## Strain shift of the direct absorption edge of germanium on silicon

**Question.** A germanium film on a thick (001) silicon substrate is strain-free at its anneal temperature, 850 °C, and cools elastically to 300 K. How does the strain shift of its direct absorption edge respond if, one at a time,

1. the anneal temperature is lowered to 650 °C,
2. the final temperature is lowered to 200 K,
3. the substrate is replaced by a model one with the opposite expansion mismatch?

### The shift

Tensile strain is positive. The substrate fixes the in-plane length, so with constant expansion coefficients the film strain is, to first order,

$$e=(\alpha_f-\alpha_s)(T_a-T),$$

where $T_a$ is the anneal temperature, $T$ the final temperature, and $f$ and $s$ denote film and substrate. The free surface requires $C_{11}e_{zz}+2C_{12}e=0$. With $r=C_{12}/C_{11}$ this gives

$$e_{zz}=-2re,\qquad \mathrm{tr}\,\varepsilon=2(1-r)e,\qquad e-e_{zz}=(1+2r)e.$$

Let $a$ be the deformation potential of the gap and $b$ that of shear, both negative. In the $J=3/2$ valence states the shear term of the electron energy is $-b\sum_i(J_i^2-J^2/3)\varepsilon_{ii}$, with $J$ in units of $\hbar$. It moves the heavy-hole band by $b(e-e_{zz})$ and the light-hole band by $-b(e-e_{zz})$. The direct gaps therefore shift by

$$\Delta E_{lh}=[2a(1-r)+b(1+2r)]e,$$
$$\Delta E_{hh}=[2a(1-r)-b(1+2r)]e.$$

The edge is the smaller gap: light-hole for $e>0$, heavy-hole for $e<0$. Coupling to the split-off band is omitted.

### Prediction by reasoning

For $\alpha_f>\alpha_s$, cooling makes $e$ positive. Both terms of $\Delta E_{lh}$ are then negative, and the response extends to longer wavelength.

1. A lower anneal temperature shortens the cooling interval. The strain falls, and the edge energy rises relative to the reference.
2. A lower final temperature lengthens the interval, so the strain contribution becomes more negative. The interval changes by half as much as in case 1, so the response is half as large and opposite in sign.
3. The strain becomes compressive. Its hydrostatic part widens the gap, but the heavy-hole band is now uppermost and shear narrows its gap. The two parts oppose each other, so the edge moves by less than in the reference.

### Calculation

Compiled values are $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015), $\alpha_f$ = 5.7 ppm/K (Kaye and Laby Online), and an unstrained direct gap of 0.8 eV (Waroquiers 2013). The model assumes $\alpha_s$ = 3 ppm/K, $a$ = −9 eV and $b$ = −2.5 eV. All coefficients are held constant with temperature. Celsius temperatures are converted to kelvin by adding 273.15. In case 3, $\alpha_s$ becomes 8.40 ppm/K.

| Case | Strain (%) | Edge shift (meV) | Change from reference (meV) |
|---|---:|---:|---:|
| Reference | 0.222 | −34.8 | 0 |
| 1. Lower anneal temperature | 0.168 | −26.4 | 8.46 |
| 2. Lower final temperature | 0.249 | −39.0 | −4.23 |
| 3. Opposite mismatch | −0.222 | 15.4 | 50.2 |

Case 2 gives the strain contribution alone; the temperature dependence of the unstrained gap is a separate term.

Film strain $e$ runs along the horizontal axis of the figure, which shows the shifts of the light-hole and heavy-hole gaps for $a$ = −9 eV, $b$ = −2.5 eV and $r$ = 0.372. The lower line at each strain is the absorption edge, which changes from heavy-hole to light-hole at zero strain and is steeper on the tensile side. The equal and opposite strains of the reference and case 3, marked by vertical lines, therefore give edge shifts of unequal size.

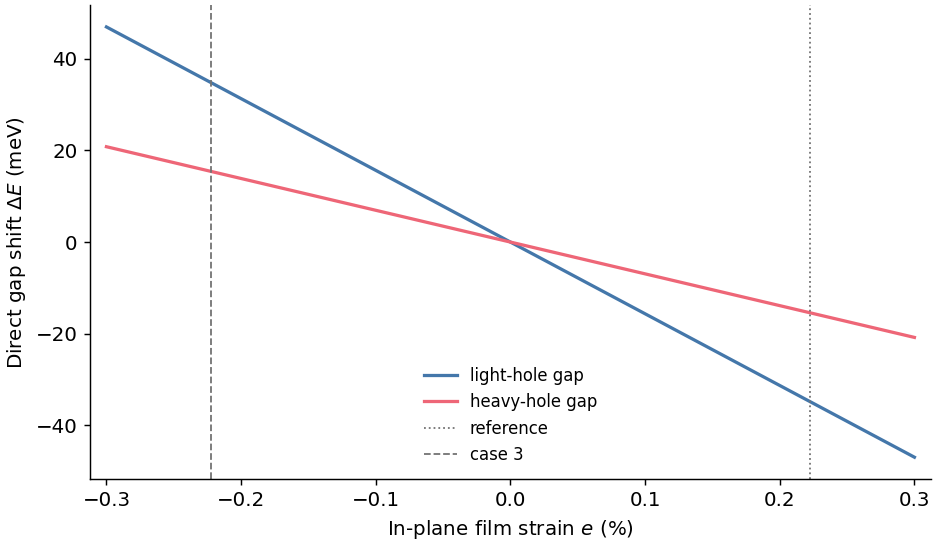

At 300 K the edge wavelength is $\lambda=hc/(E_0+\Delta E)$, where $E_0$ is the unstrained gap and $\Delta E$ the edge shift. It is 1550 nm without strain and 1620 nm in the reference. It becomes 1603 nm in case 1 and 1520 nm in case 3. Thus the lower anneal temperature gives up part of the extension, while the opposite mismatch shortens the response below that of the unstrained film.